# Statistical error of the contact resistance from the transfer-length method

## Result

In the transfer-length method, $N$ devices with contact spacings $L_i$ are measured, and a straight line is fitted to total resistance against spacing. All resistances of devices and contacts are multiplied by the channel width and given in Ω µm. With $R_c$ the resistance of one contact and $R_{sh}$ the sheet resistance of the channel, the readings are

$$R_i = 2R_c + R_{sh}L_i + \varepsilon_i . \tag{1}$$

The premises are:

1. $R_c$ and $R_{sh}$ are the same for all devices.
2. The spacings are positive, known without error and not all equal.
3. The deviations $\varepsilon_i$ are independent, with zero mean and a common, known standard deviation $s$, called the scatter.
4. The line is fitted by unweighted least squares, and the estimate $\hat R_c$ is half its intercept at $L=0$.

Then $\hat R_c$ is unbiased. Its standard error, meaning its standard deviation over repeated sets of devices, is

$$\sigma=\frac{s}{2}\sqrt{G},\qquad G=\frac1N+\frac{\bar L^2}{S}, \tag{2}$$

where

$$\bar L=\frac1N\sum_i L_i,\qquad S=\sum_i (L_i-\bar L)^2 .$$

## Question and answers

A model test structure of Sb contacts on MoS₂ has four channels below 200 nm, with spacings of 40, 80, 120 and 160 nm. Assume a scatter $s$ = 20 Ω µm, a contact resistance $R_c$ = 100 Ω µm and a sheet resistance $R_{sh}$ = 4000 Ω per square. All numbers below belong to this model and are not measured properties of Sb on MoS₂.

For this baseline, $\bar L$ = 100 nm and $S$ = 8000 nm². Equation (2) gives $\sigma_0$ = 12.2 Ω µm, or 12.2 % of $R_c$.

**How does the standard error respond when one parameter or condition is changed and the rest are held fixed?**

| Case | Change | Response | $\sigma$ (Ω µm) | $\sigma/\sigma_0$ |
|---|---|---|---|---|
| 1 | Scatter halved | falls | 6.12 | 0.500 |
| 1 | Sheet resistance doubled | none | 12.2 | 1 |
| 2 | All spacings halved | none | 12.2 | 1 |
| 3 | All spacings shortened by 10 nm | falls | 11.2 | 0.917 |
| 4 | Shortest spacing shortened by 10 nm | falls | 11.3 | 0.922 |
| 4 | Longest spacing lengthened by 10 nm | falls | 11.8 | 0.960 |
| 5 | Two devices at each spacing | falls | 8.66 | 0.707 |
| 5 | Shortest device removed | rises | 22.0 | 1.795 |
| 5 | Third device removed | none | 12.2 | 1 |
| 5 | Longest device removed | rises | 15.3 | 1.247 |
| 6 | Three devices at 40 nm, one at 160 nm | falls | 8.39 | 0.685 |
| 7 | Deviations correlated, with an assumed coefficient of 0.5 | falls | 11.2 | 0.913 |
| 8 | Unrecognised spacing offset, assumed to be 5 nm | none, but a bias appears | 12.2 | 1 |

## Proof of the result

Minimising $\sum_i(R_i-a-bL_i)^2$ with respect to the intercept $a$ and the slope $b$ gives

$$b=\frac1S\sum_i(L_i-\bar L)R_i,\qquad a=\bar R-b\bar L ,$$

where $\bar R$ is the mean reading. The intercept is therefore a weighted sum of the readings:

$$a=\sum_i w_iR_i,\qquad w_i=\frac1N-\frac{\bar L\,(L_i-\bar L)}{S}. \tag{3}$$

Because $\sum_i(L_i-\bar L)=0$ and $\sum_i(L_i-\bar L)L_i=S$, the weights obey

$$\sum_i w_i=1,\qquad \sum_i w_iL_i=0,\qquad \sum_i w_i^2=G . \tag{4}$$

Inserting (1) into (3) and using the first two sums gives

$$\hat R_c-R_c=\frac12\sum_i w_i\varepsilon_i . \tag{5}$$

The right side has zero mean, so the estimate is unbiased. Variances of independent terms add, so its variance is $s^2\sum_i w_i^2/4=s^2G/4$. This proves (2).

The two terms of $G$ have separate meanings. The fitted line passes through the centroid $(\bar L,\bar R)$, whose height has variance $s^2/N$. The slope has variance $s^2/S$ and is uncorrelated with that height, since their covariance is proportional to $\sum_i(L_i-\bar L)=0$. A slope error reaches the intercept through the lever arm $\bar L$. Thus $1/N$ is a *height term* and $\bar L^2/S$ a *tilt term*.

The baseline spacings have the form $L_i=i\,d$ with $i=1,\dots,4$. Hence $\bar L=5d/2$, $S=5d^2$ and

$$G_0=\frac14+\frac54=\frac32,\qquad (w_1,w_2,w_3,w_4)=\left(1,\ \tfrac12,\ 0,\ -\tfrac12\right).$$

The tilt term supplies $5/6$ of the baseline variance.

## The changes, one by one

### 1. Scatter and sheet resistance

**Reasoning.** The error (5) consists of the deviations and of weights fixed by the spacings. It scales in proportion to the deviations. It contains neither $R_c$ nor $R_{sh}$, so changing either at fixed $s$ has no effect on it.

**Calculation.** Halving $s$ in (2) gives $\sigma$ = 6.12 Ω µm. Doubling $R_{sh}$ leaves $\sigma=\sigma_0$. Halving $R_c$ also leaves $\sigma_0$ unchanged, so the relative error doubles to 24.5 %.

### 2. All spacings multiplied by one factor

**Reasoning.** Halving every spacing halves the lever arm. It also halves the range over which the slope is determined, which doubles the slope error. The two effects cancel in the intercept.

**Calculation.** Under $L_i\to\lambda L_i$, $\bar L\to\lambda\bar L$ and $S\to\lambda^2S$, so $G$ is unchanged. For $\lambda=1/2$ the error of $R_c$ stays at 12.2 Ω µm, while the error $s/\sqrt S$ of the sheet resistance rises from 224 to 447 Ω per square. At fixed $s$ and $N$, the precision of $R_c$ depends on the ratios of the spacings and not on their common scale.

### 3. All spacings shifted by one known length

**Reasoning.** A common shift $\delta$ leaves the height term and the slope error unchanged and alters the lever arm. Shortening all channels therefore lowers $\sigma$. The tilt term is quadratic in $\bar L$ and supplies $5/6$ of the variance, so to first order the relative change of $\sigma$ is $5/6$ of that of $\bar L$. Shortening by 10 nm reduces $\bar L$ by 10 %, which predicts a fall of 8.33 %.

**Calculation.** The shifted design has

$$G=\frac1N+\frac{(\bar L+\delta)^2}{S}.$$

Shortening gives $\sigma$ = 11.2 Ω µm, a fall of 8.26 %. Lengthening by the same amount gives 13.3 Ω µm, a rise of 8.40 %.

### 4. One spacing moved

**Reasoning.** Shortening the shortest channel reduces the lever arm and widens the spread $S$, and both changes lower $\sigma$. Lengthening the longest channel widens the spread equally but lengthens the lever arm, so it gains less.

The balance follows from $\partial\bar L/\partial L_k=1/N$ and $\partial S/\partial L_k=2(L_k-\bar L)$, which give

$$\frac{\partial G}{\partial L_k}=\frac{2\bar L}{S}\,w_k,\qquad \frac{\partial\ln\sigma}{\partial L_k}=\frac{\bar L\,w_k}{SG}. \tag{6}$$

The response has the sign of the device's weight. By (3), the weight is positive below and negative above the spacing

$$L^*=\bar L+\frac{S}{N\bar L},$$

which is 120 nm in the baseline, the position of the third device. For a move of 10 nm, (6) predicts a fall of 8.33 % when the shortest channel is shortened. It predicts half as much, 4.17 %, when the longest is lengthened.

**Calculation.** For a finite move $L_k\to L_k+\delta$,

$$\bar L'=\bar L+\frac{\delta}{N},\qquad S'=S+2\delta\,(L_k-\bar L)+\delta^2\left(1-\frac1N\right).$$

With these in (2), shortening the shortest channel lowers $\sigma$ by 7.81 %. Lengthening the longest lowers it by 3.99 %.

Which spacing matters most for the standard error? The plot shows $\sigma$ from (2) when one of the spacings 40, 80, 120 and 160 nm is moved by $\delta$, with the other three and $s$ = 20 Ω µm held fixed. The slopes at $\delta=0$ are proportional to the baseline weights $w_k$, as (6) requires: the shortest channel acts most strongly, the longest acts half as strongly and with the opposite sign, and the third sits at a maximum, so moving it either way lowers $\sigma$ slightly.

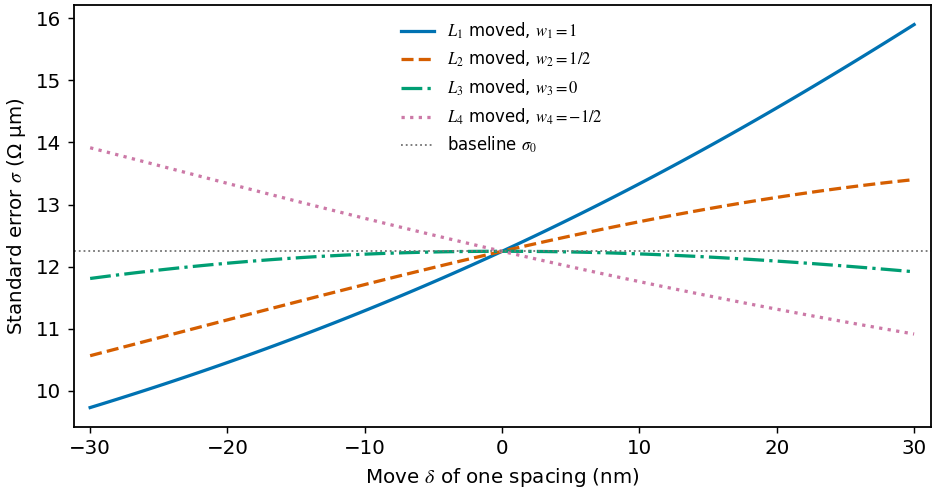

### 5. Devices added or removed

**Reasoning.** Making $m$ independent devices at each spacing amounts to averaging $m$ independent estimates, which divides $\sigma$ by $\sqrt m$.

For removal, consider any weights $v_i$ with $\sum_i v_i=1$ and $\sum_i v_iL_i=0$. Equation (3) can be written $w_i=G-\bar LL_i/S$, so $\sum_i v_iw_i=G$ and

$$\sum_i v_i^2=G+\sum_i(v_i-w_i)^2 . \tag{7}$$

The fit without device $k$ supplies such weights, with $v_k=0$, provided the remaining spacings are not all equal. Removal therefore raises $G$ by at least $w_k^2$. Losing the shortest device must multiply $\sigma$ by at least 1.29, and losing the longest by at least 1.08. The third device has zero weight, so the other three already carry the minimising weights, and losing it costs nothing.

**Calculation.** Replication takes $N\to mN$ and $S\to mS$ at fixed $\bar L$, so $G\to G/m$. For $m=2$, $\sigma$ = 8.66 Ω µm.

Removing device $k$ leaves $N-1$ devices with

$$\bar L'=\frac{N\bar L-L_k}{N-1},\qquad S'=S-\frac{N}{N-1}(L_k-\bar L)^2 .$$

Equation (2) then gives $\sigma/\sigma_0$ = 1.80 without the shortest device, 1.25 without the longest and 1 without the third. All three agree with the predictions.

### 6. Four devices rearranged in the same window

**Reasoning.** Keep all spacings between $L_{\min}$ = 40 nm and $L_{\max}$ = 160 nm. Moving the two inner devices to $L_{\min}$ shortens the lever arm and increases $S$, so $\sigma$ falls.

The possible gain is bounded. Let $L_c$ be the midpoint of the window and $\ell$ its half-width. By (4), $\sum_i w_i(L_c-L_i)=L_c$, and $|L_c-L_i|\le\ell$ for each device. The Cauchy–Schwarz inequality gives $L_c^2\le GN\ell^2$, that is,

$$G\ge\frac1N\left(\frac{L_{\max}+L_{\min}}{L_{\max}-L_{\min}}\right)^2 . \tag{8}$$

No arrangement of four devices in this window can therefore bring $\sigma/\sigma_0$ below 0.680.

**Calculation.** With $n$ devices at $L_{\min}$ and the rest at $L_{\max}$,

$$\bar L=\frac{nL_{\min}+(N-n)L_{\max}}{N},\qquad S=\frac{n(N-n)}{N}(L_{\max}-L_{\min})^2 .$$

Two devices at each end give $\sigma/\sigma_0$ = 0.793. Three at the short end and one at the long end give 0.685. By (8), no arrangement of four devices in this window lowers the latter error by more than 0.66 %.

### 7. Correlated deviations

**Reasoning.** Replace the independence in premise 3 by a common correlation coefficient $\rho$ between every pair of devices, with $0\le\rho<1$ and $s$ unchanged. This is the covariance produced by a shared offset of variance $\rho s^2$ plus independent parts of variance $(1-\rho)s^2$. The shared offset raises the whole line and passes into the intercept with a variance factor of 1. The independent parts pass with the factor $G$. Correlation therefore lowers $\sigma$ if $G>1$ and raises it if $G<1$. Since $G_0=3/2$, the baseline error falls.

**Calculation.** Inserting the covariance into (5) and using (4) gives

$$\sigma^2=\frac{s^2}{4}\Big[(1-\rho)\sum_i w_i^2+\rho\Big(\sum_i w_i\Big)^2\Big]=\frac{s^2}{4}\big[(1-\rho)G+\rho\big]. \tag{9}$$

For $\rho$ = 0.5, $\sigma$ = 11.2 Ω µm, a fall of 8.71 %. With two devices at each spacing, $G=3/4$ and the sign reverses: the same correlation raises $\sigma$ from 8.66 to 9.35 Ω µm. As $m\to\infty$, (9) tends to $\sigma=(s/2)\sqrt\rho$ = 7.07 Ω µm, a floor that replication does not remove.

### 8. An unrecognised offset of the spacings

**Reasoning.** Replace premise 2 by the condition that every true spacing is $L_i+\Delta$, with $\Delta$ fixed, while the fit uses $L_i$. Each reading then contains an extra channel resistance $R_{sh}\Delta$. The fit assigns this constant to the two contacts. A positive $\Delta$ therefore raises $\hat R_c$ and leaves its scatter unchanged.

**Calculation.** Since $\sum_i w_i=1$, the right side of (5) acquires the bias

$$B=\tfrac12R_{sh}\Delta . \tag{10}$$

For $\Delta$ = 5 nm, $B$ = 10 Ω µm. The standard error remains $\sigma_0$, but the root-mean-square deviation from the true $R_c$ grows to $\sqrt{\sigma_0^2+B^2}$ = 15.8 Ω µm. The bias equals the standard error at $\Delta=2\sigma_0/R_{sh}$ = 6.12 nm. Doubling the sheet resistance, which had no effect in case 1, doubles the bias and halves this offset.